# Does a stronger field make a flatter band?

**The claim:** "A magnetic field turns bands into flat Landau levels, so the stronger the field, the flatter the lowest band."

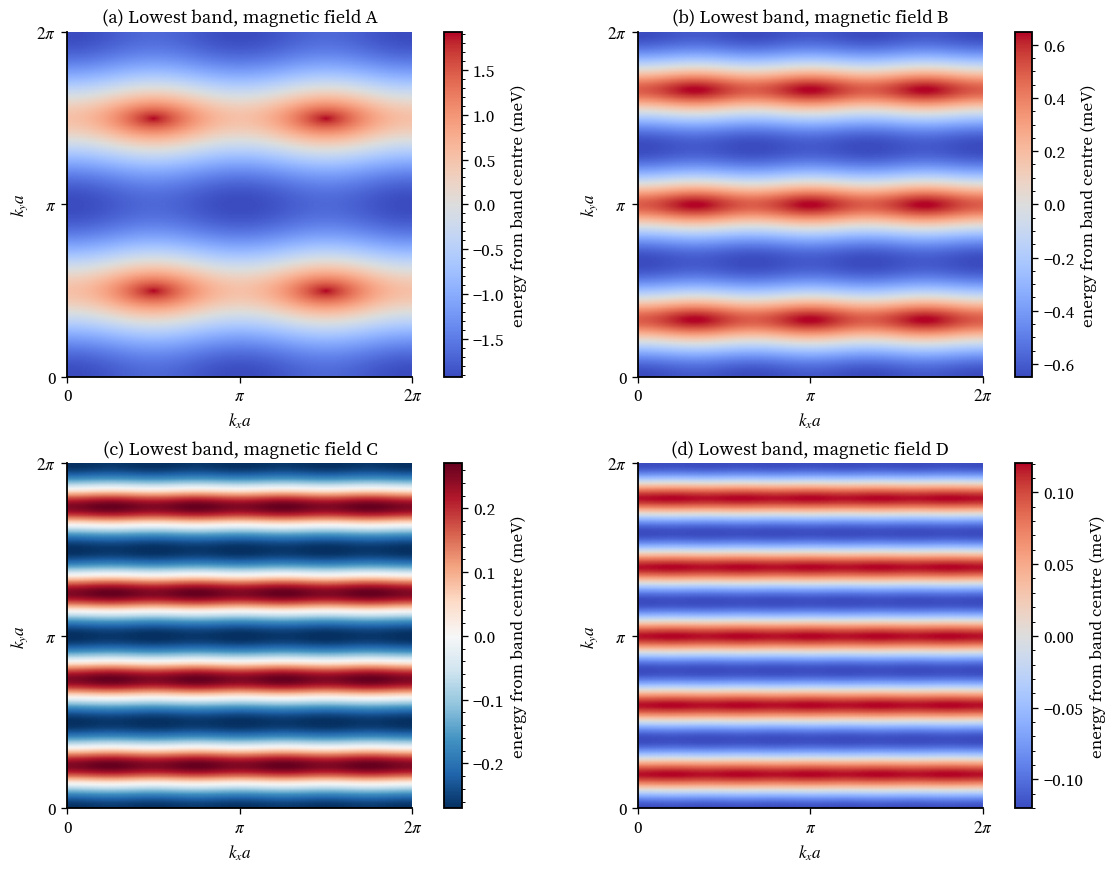

The maps show the lowest band of non-interacting electrons on a square lattice with period $a = 100$ nm, in a tight-binding model with hopping 0.7 meV along $x$ and 1.8 meV along $y$. Each field sends one flux quantum $h/e$ through a whole number $q$ of cells. The field strengths aren't labelled, but the maps contain them.

## Count, then read the colour bars

At this flux the energies repeat $q$ times as $k_ya$ runs from 0 to $2\pi$, so the number of red rows is $q$. One flux quantum per cell would need 0.414 T, hence

$$B = \frac{h}{e\,q\,a^2} = \frac{0.414\ \text{T}}{q}.$$

Panel (b) has three rows, so its field is 0.138 T. Do the same for (a) and (d), then compare the full spans of their colour bars. The order of the fields and the order of the bandwidths settle the claim: along this series, the band flattens as the field *weakens*.

The reason lies in momentum space. A weak field gives closed cyclotron orbits around the band minimum, and this minimum recurs in every Brillouin zone. Tunnelling between orbits around neighbouring minima broadens the Landau level. The distance between minima is fixed by the lattice, while the area quantum of the orbits shrinks with $B$. Tunnelling therefore dies off roughly exponentially in $1/B$, that is, in $q$.

## A bandwidth for a map that isn't drawn

An exponential in $q$ means a nearly constant factor per step. Divide the colour-bar span of (c) by that of (d): the factor is about 2.2 to 2.3. Divide the span of (d) by it once more, and you have the bandwidth for one flux quantum per six cells, at 0.069 T. You should land near 0.11 meV; diagonalising the model at that field gives 0.108 meV.

The step from (a) to (b) would have served badly, since its factor is about 3. There the field is too strong for well-separated orbits.

## Where the reversed rule stops

"Weaker is flatter" isn't a law for all fields either. Put two flux quanta through five cells: the field, 0.165 T, lies between those of (a) and (b), yet the lowest band is only 0.60 meV wide, narrower than in both. Its map would also repeat five times along $k_ya$, just like (d), at twice the field. The row count gives the denominator of the flux per cell; it yields the field only once the numerator is known.

A run of the calculation behind this took 0.16 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
